\section*{Friction on a slow ion in an electron gas: limits and scaling}

\subsection*{1. Premises and dimensionless groups}

An ion of nuclear charge number $Z$, treated as a continuous variable, moves at speed $v$ through a uniform gas of independent, nonrelativistic electrons of mass $m$ and density $n$ at zero temperature. With two spin states, the Fermi wave number is $k_F=(3\pi^2n)^{1/3}$ and the Fermi speed is $v_F=\hbar k_F/m$. The ion counts as infinitely heavy during a collision. It acts on each electron through a screened central potential of finite range, determined for the ion at rest and kept the same at every speed. The stopping force $S$ is the energy given to the electrons per unit path. We write $e^2$ for the squared elementary charge divided by $4\pi\varepsilon_0$, and $a_0=\hbar^2/(me^2)$.

\paragraph{Predict.} If the screening is fixed by the gas itself, how many dimensionless variables control $S$?

\paragraph{Answer.} The five quantities $\hbar$, $m$, $e^2$, $k_F$ and $v$ contain three dimensions, so they form two groups; $Z$ is a third. Since $\hbar k_F^2v$ is a force,
\begin{equation}
S=\hbar k_F^2v\,\mathcal F(Z,\eta,u),\qquad \eta=\frac{1}{k_Fa_0},\qquad u=\frac{v}{v_F}.
\end{equation}
Defining $r_s$ by $4\pi(r_sa_0)^3/3=1/n$ gives $\eta=(4/9\pi)^{1/3}r_s$, so large $\eta$ means low density.

\subsection*{2. Small and large speed}

In the ion's frame the collisions are elastic. An electron of relative speed $w$, deflected by $\theta$, transfers the momentum $mw(1-\cos\theta)$ along its incoming direction. For a scattering amplitude $f$ we therefore define the transport cross section
\begin{equation}
\sigma(w)=\int(1-\cos\theta)\,|f|^2\,d\Omega .
\end{equation}

\paragraph{Predict.} At which electron speed must $\sigma$ be known when $v\to0$?

\paragraph{Answer.} A transition and its reverse have equal rate coefficients and opposite momentum transfers, so the Pauli terms containing the product of two occupation numbers cancel. We may thus average over all electron velocities $\mathbf v_e$ in the Fermi sphere. With $\mathbf w=\mathbf v-\mathbf v_e$ and a function $G$ defined by $G'(w)=w^2\sigma(w)$,
\begin{equation}
S=nm\,\langle w\,\sigma(w)\,\mathbf w\cdot\hat{\mathbf v}\rangle=nm\,\frac{d\bar G}{dv},\qquad \bar G(v)=\langle G(|\mathbf v-\mathbf v_e|)\rangle .
\end{equation}
The average $\bar G$ is spherically symmetric in $\mathbf v$. For smooth $\sigma$ it expands as $\bar G(0)+v^2\nabla^2\bar G(0)/6+v^4\nabla^4\bar G(0)/120+\dots$. Gauss's theorem turns both coefficients into values on the Fermi surface: $\nabla^2\bar G(0)=3G'(v_F)/v_F$ and $\nabla^4\bar G(0)=3(\nabla^2G)'(v_F)/v_F$. Since $\nabla^2G=4w\sigma+w^2\sigma'$, we have $(\nabla^2G)'=\sigma D$ with
\begin{equation}
D(w)=4+\frac{6w\sigma'}{\sigma}+\frac{w^2\sigma''}{\sigma}.
\label{eq:D}
\end{equation}
The slow ion therefore samples $\sigma$ at the Fermi speed:
\begin{equation}
S=nm\,v\,v_F\,\sigma(v_F)\left[1+\frac{D(v_F)}{10}\,u^2+\dots\right],\qquad u\ll1 .
\label{eq:slow}
\end{equation}

For a fast ion, expand in $\mathbf v_e$ instead, with $\sigma$ varying slowly over an interval $v_F$. Using $\langle v_e^2\rangle=3v_F^2/5$ gives $\bar G=G+v_F^2\nabla^2G/10+\dots$, and hence
\begin{equation}
S=nm\,v^2\sigma(v)\left[1+\frac{D(v)}{10\,u^2}+\dots\right],\qquad u\gg1 .
\end{equation}
The two leading terms coincide at $u=1$, which marks the crossover in speed. For $\sigma\propto w^{-p}$, Eq.~\eqref{eq:D} gives $D=(4-p)(1-p)$, so both corrections are negative when $1<p<4$.

\subsection*{3. Phase shifts and screening}

At wave number $k=mw/\hbar$, the amplitude is $f=k^{-1}\sum_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta)$. Each phase shift $\delta_l$ is taken on the branch that goes continuously to zero as the potential is switched off.

\paragraph{Predict.} Which partial waves does the weight $1-\cos\theta$ couple?

\paragraph{Answer.} It couples neighbours, because $\cos\theta\,P_l$ is a combination of $P_{l-1}$ and $P_{l+1}$. In units of $4\pi/k^2$, the term $1$ gives $\sum_l(2l+1)\sin^2\delta_l$, and the term $\cos\theta$ subtracts $\sum_l2(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})$. Regroup with $\sin^2a+\sin^2b-2\sin a\sin b\cos(a-b)=\sin^2(a-b)$. At the Fermi surface,
\begin{equation}
\sigma(v_F)=\frac{4\pi}{k_F^2}\,\Phi,\qquad \Phi=\sum_{l=0}^\infty(l+1)\sin^2(\delta_l-\delta_{l+1}).
\label{eq:Phi}
\end{equation}
The leading term of Eq.~\eqref{eq:slow} becomes
\begin{equation}
S=Qv,\qquad Q=nmv_F\,\sigma(v_F)=\frac{4}{3\pi}\,\hbar k_F^2\,\Phi(Z,\eta).
\label{eq:Q}
\end{equation}
This friction is linear in speed and contains the potential to all orders.

We require complete screening: the gas gathers $Z$ extra electrons, bound ones included. Friedel's sum rule for independent electrons then reads
\begin{equation}
\sum_l(2l+1)\,\delta_l(k_F)=\frac{\pi Z}{2}.
\label{eq:friedel}
\end{equation}
As a model potential, assume that of a point charge inside a thin neutralising shell of radius $R$:
\begin{equation}
V(r)=-Ze^2\left(\frac1r-\frac1R\right)\quad(r<R),\qquad V(r)=0\quad(r\ge R).
\end{equation}
For $Z>0$, increasing $R$ deepens the potential and raises every phase shift, so Eq.~\eqref{eq:friedel} fixes a single $R$.

Inside the shell the radial equation is a Coulomb problem with shifted energy. Its regular solution is $r^l\varphi_l$, with
\begin{equation}
\varphi_l=e^{-\beta r}\,{}_1F_1\!\left(l+1-\frac{Z}{\beta a_0};\,2l+2;\,2\beta r\right),\qquad \beta^2=\frac{2Z}{a_0R}-k^2 .
\end{equation}
Matching it to the spherical Bessel combination $j_l\cos\delta_l-y_l\sin\delta_l$, where $y_0(x)=-\cos x/x$, gives
\begin{equation}
\tan\delta_l=\frac{k\varphi_l(R)\,j_{l+1}(kR)+\varphi_l'(R)\,j_l(kR)}{k\varphi_l(R)\,y_{l+1}(kR)+\varphi_l'(R)\,y_l(kR)} .
\label{eq:tan}
\end{equation}

\subsection*{4. Small charge, from high to low density}

\paragraph{Predict.} Let $Z\to0$ at fixed $\eta$. Does the screening radius depend on $Z$?

\paragraph{Answer.} To leading order it does not, because both sides of Eq.~\eqref{eq:friedel} are proportional to $Z$. The first Born amplitude at momentum transfer $\hbar q$ is
\begin{equation}
f(q)=\frac{2Z}{a_0q}\int_0^R\left(1-\frac rR\right)\sin qr\,dr=\frac{2Z}{a_0q^2}\left(1-\frac{\sin qR}{qR}\right).
\end{equation}
For small phase shifts the Friedel sum equals $k_Ff(0)=k_FZR^2/(3a_0)$, which gives $R^2=3\pi a_0/(2k_F)$. With $(1-\cos\theta)\,d\Omega=\pi q^3dq/k_F^4$, the Born value of $\Phi$ is
\begin{equation}
\Phi_B=Z^2\eta^2J(X),\qquad J(X)=\int_0^X\left(1-\frac{\sin t}{t}\right)^2\frac{dt}{t},
\label{eq:born}
\end{equation}
where $X=2k_FR=\sqrt{6\pi/\eta}$. Integration by parts gives
\begin{equation}
J=\ln\frac X2+\gamma-\frac12+\frac{2\sin X}{X}-\frac{\sin^2X}{2X^2}-\frac{\sin2X}{2X}-2\,\mathrm{Ci}(X)+\mathrm{Ci}(2X),
\end{equation}
with Euler's constant $\gamma$ and the cosine integral Ci.

\paragraph{Predict.} Does $Q$ grow in proportion to $n$ in either limit of density?

\paragraph{Answer.} It does so in neither. At high density $X$ is large, and $\mathrm{Ci}(X)\simeq\sin X/X-\cos X/X^2$ gives
\begin{equation}
Q_B=\frac{4\hbar Z^2}{3\pi a_0^2}\left[\ln\frac X2+\gamma-\frac12+\frac{2\cos X-1/4}{X^2}+\dots\right].
\end{equation}
Since $X\propto n^{1/6}$, the friction grows logarithmically with density. At low density the integrand of $J$ is $t^3/36-t^5/360+\dots$, so $J=(X^4/144)(1-X^2/15+\dots)$ and
\begin{equation}
\Phi_B=\frac{\pi^2Z^2}{4}\left(1-\frac{2\pi}{5\eta}+\dots\right).
\label{eq:bornlow}
\end{equation}
Now $Q_B\propto n^{2/3}$, and $e^2$ has dropped out of the leading term. We place the density crossover where the correction equals that term, at $\eta=2\pi/5$, or $r_s=2.41$.

For the leading correction in charge, write $\delta_l=ZA_l+Z^2B_l+\dots$ with $R$ readjusted at each $Z$. Equation~\eqref{eq:Phi} gives
\begin{equation}
\Phi=\Phi_B(1+cZ+\dots),\qquad c=\frac{2\sum_l(l+1)(A_l-A_{l+1})(B_l-B_{l+1})}{\sum_l(l+1)(A_l-A_{l+1})^2}.
\label{eq:cubic}
\end{equation}
The sum rule demands $\sum_l(2l+1)B_l=0$. The $Z^3$ term therefore comes from a redistribution of phase among channels, and it vanishes if a single channel carries the whole sum.

\subsection*{5. Finite charge at low density}

Now let $\eta\to\infty$ at fixed $Z>0$. Away from a binding threshold, $\tan\delta_l\propto(k_FR)^{2l+1}$, and Levinson's theorem makes $\delta_l$ tend to $\pi$ times the number of bound levels in that channel. The left side of Eq.~\eqref{eq:friedel} becomes a staircase in the strength $g=ZR/a_0$, with a step worth $2(2l+1)$ electrons at each threshold. If $Z$ falls within a step, the sum rule pins $g$ to that threshold.

\paragraph{Predict.} For $0<Z<2$, what replaces $\pi^2Z^2/4$ in Eq.~\eqref{eq:bornlow}?

\paragraph{Answer.} The $s$ wave carries the sum, so $\delta_0\to\pi Z/2$ and
\begin{equation}
\Phi\to\sin^2\frac{\pi Z}{2}=\frac{\pi^2Z^2}{4}\left(1-\frac{\pi^2Z^2}{12}+\dots\right).
\end{equation}
The Born term reaches the single-channel ceiling $\Phi=1$ at $Z=2/\pi$. This is the crossover in charge at low density, and a proton lies beyond it.

The leading density correction comes from $\delta_1\propto\eta^{-3}$. Keeping it, we have $\delta_0=\pi Z/2-3\delta_1$ and
\begin{equation}
\Phi\simeq\sin^2\left(\frac{\pi Z}{2}-4\delta_1\right)+2\sin^2\delta_1=\sin^2\frac{\pi Z}{2}-4\delta_1\sin\pi Z+O(\delta_1^2).
\end{equation}
For hydrogen the linear term vanishes, which leaves
\begin{equation}
\Phi\simeq1-14\,\delta_1^2\qquad(Z=1).
\label{eq:H}
\end{equation}
The deficit thus falls as $\eta^{-6}$, and $Q$ approaches $4\hbar k_F^2/(3\pi)$.

\paragraph{Predict.} Does the friction keep rising as further levels fill?

\paragraph{Answer.} It oscillates. Suppose that a level of angular momentum $l$ takes $N$ of the screening electrons, while the other phase shifts are multiples of $\pi$. Its phase enters Eq.~\eqref{eq:Phi} twice, with weights $l$ and $l+1$, so
\begin{equation}
\Phi\to(2l+1)\sin^2\frac{\pi N}{2(2l+1)} .
\end{equation}
This peaks at half filling and vanishes when the level is full.

The thresholds follow from matching the inner solution at $k=0$ to $r^{-l-1}$, that is, from $R\varphi_l'(R)+(2l+1)\varphi_l(R)=0$. The roots are $g=1.55$ for $1s$, $6.94$ for $2s$, $7.70$ for $2p$ and $16.3$ for $3s$. Levels with $l\ge2$ bind later than $2p$ because their centrifugal term is larger. For $Z=1,\dots,10$ the limiting values of $\Phi$ are therefore
\begin{equation}
1,\quad0,\quad1,\quad0,\quad\tfrac34,\quad\tfrac94,\quad3,\quad\tfrac94,\quad\tfrac34,\quad0 .
\end{equation}
These are the $Z_1$ oscillations, $Z_1$ denoting the projectile's charge number $Z$: the sum rule makes the phases grow with charge, while the friction is periodic in each phase.

\subsection*{6. Numbers for slow hydrogen in a model of aluminium}

Represent the metal by an electron gas with an assumed $r_s=2$. All numbers below belong to this gas and the shell potential. Here $n=201$~nm$^{-3}$, $v_F=2.10$~nm/fs and $\eta=1.04$.

\paragraph{Predict.} This $\eta$ is within a quarter of the crossover value $2\pi/5$. Will the oscillation survive?

\paragraph{Answer.} Solve Eqs.~\eqref{eq:friedel} and \eqref{eq:tan} together, keeping the channels $l\le3$. The table gives the phase shifts in radians and compares $\Phi$ with its two limiting forms.

\begin{center}
\begin{tabular}{ccccccc}
$Z$ & $R/a_0$ & $\delta_0$ & $\delta_1$ & $\Phi$ & $\Phi_B$ & $\Phi(\eta\to\infty)$\\
\hline
1 & 1.77 & 1.25 & 0.0976 & 0.855 & 0.807 & 1\\
2 & 1.78 & 2.19 & 0.300 & 1.07 & 3.23 & 0\\
6 & 1.15 & 4.13 & 1.76 & 2.42 & 29.1 & 9/4\\
10 & 1.35 & 5.78 & 3.26 & 0.359 & 80.7 & 0
\end{tabular}
\end{center}

The oscillation survives: $\Phi$ is larger at $Z=6$ than at $Z=1$, and at $Z=10$ it is below the hydrogen value. The zero at $Z=2$ has been filled in.

The sum $\Phi$, which sets the friction at a given density, is plotted against $Z$ as a curve for $\eta\to\infty$ and as points for the four tabulated charges at $r_s=2$. The curve has one arch for each of the levels $1s$, $2s$ and $2p$, peaking at half filling and vanishing when the level is full. The points follow it roughly at $Z=1$, $6$ and $10$, but at $Z=2$ the model gives $\Phi=1.07$ where the limit is zero.

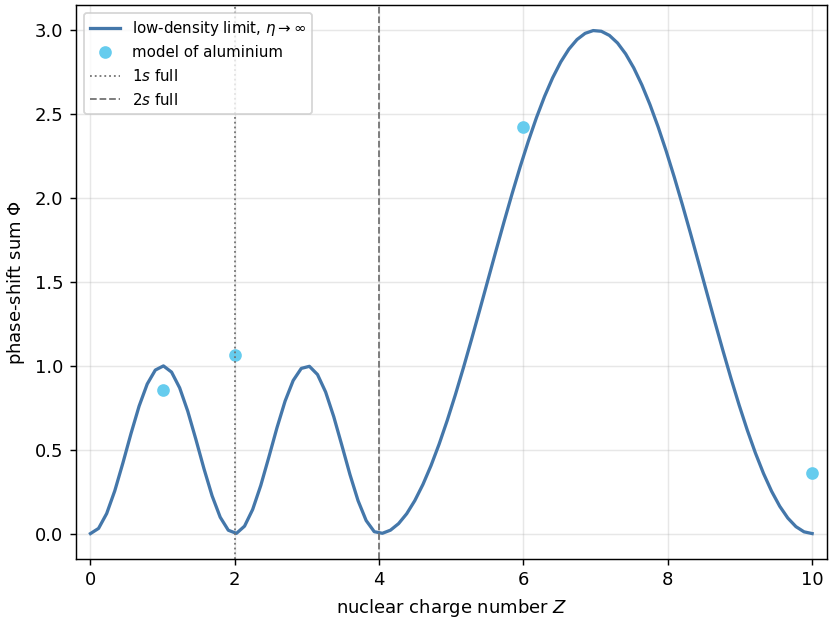

For hydrogen, $\Phi$ and $\Phi_B$ differ by less than a tenth, although $\delta_0$ exceeds one radian and so violates the Born premise. A central difference between $Z=\pm0.01$ gives $c=0.76$ in Eq.~\eqref{eq:cubic}. The ratio $\Phi/\Phi_B$ thus first rises above one, then falls below one half by $Z=2$; the agreement at $Z=1$ is a cancellation between orders. Equation~\eqref{eq:H}, with the tabulated $\delta_1$, gives $0.867$.

Equation~\eqref{eq:Q} yields $Q=78.6$~eV\,fs/nm$^2$. A proton of energy $E=1$~keV has $u=0.208$ and loses $Qv=34.4$~eV/nm. Differencing $\sigma$ at fixed $R$, in steps of $0.005\,v_F$, gives $D(v_F)=-3.8$, so the $u^2$ term of Eq.~\eqref{eq:slow} changes this loss by $-1.7$ per cent. That term reaches a tenth of the linear one at $u=|D|^{-1/2}=0.51$.

\paragraph{Predict.} Under the linear friction alone, how does the stopping path depend on energy?

\paragraph{Answer.} For an ion of mass $M$, the equation $M\,dv/dt=-Qv$ gives exponential slowing with time constant $\tau=M/Q$. The path is
\begin{equation}
L=v\tau=\frac{\sqrt{2ME}}{Q},
\end{equation}
with $v$ and $E$ taken at the start. For the proton above, $\tau=133$~fs and $L=58.2$~nm; a quarter of the energy gives half the path.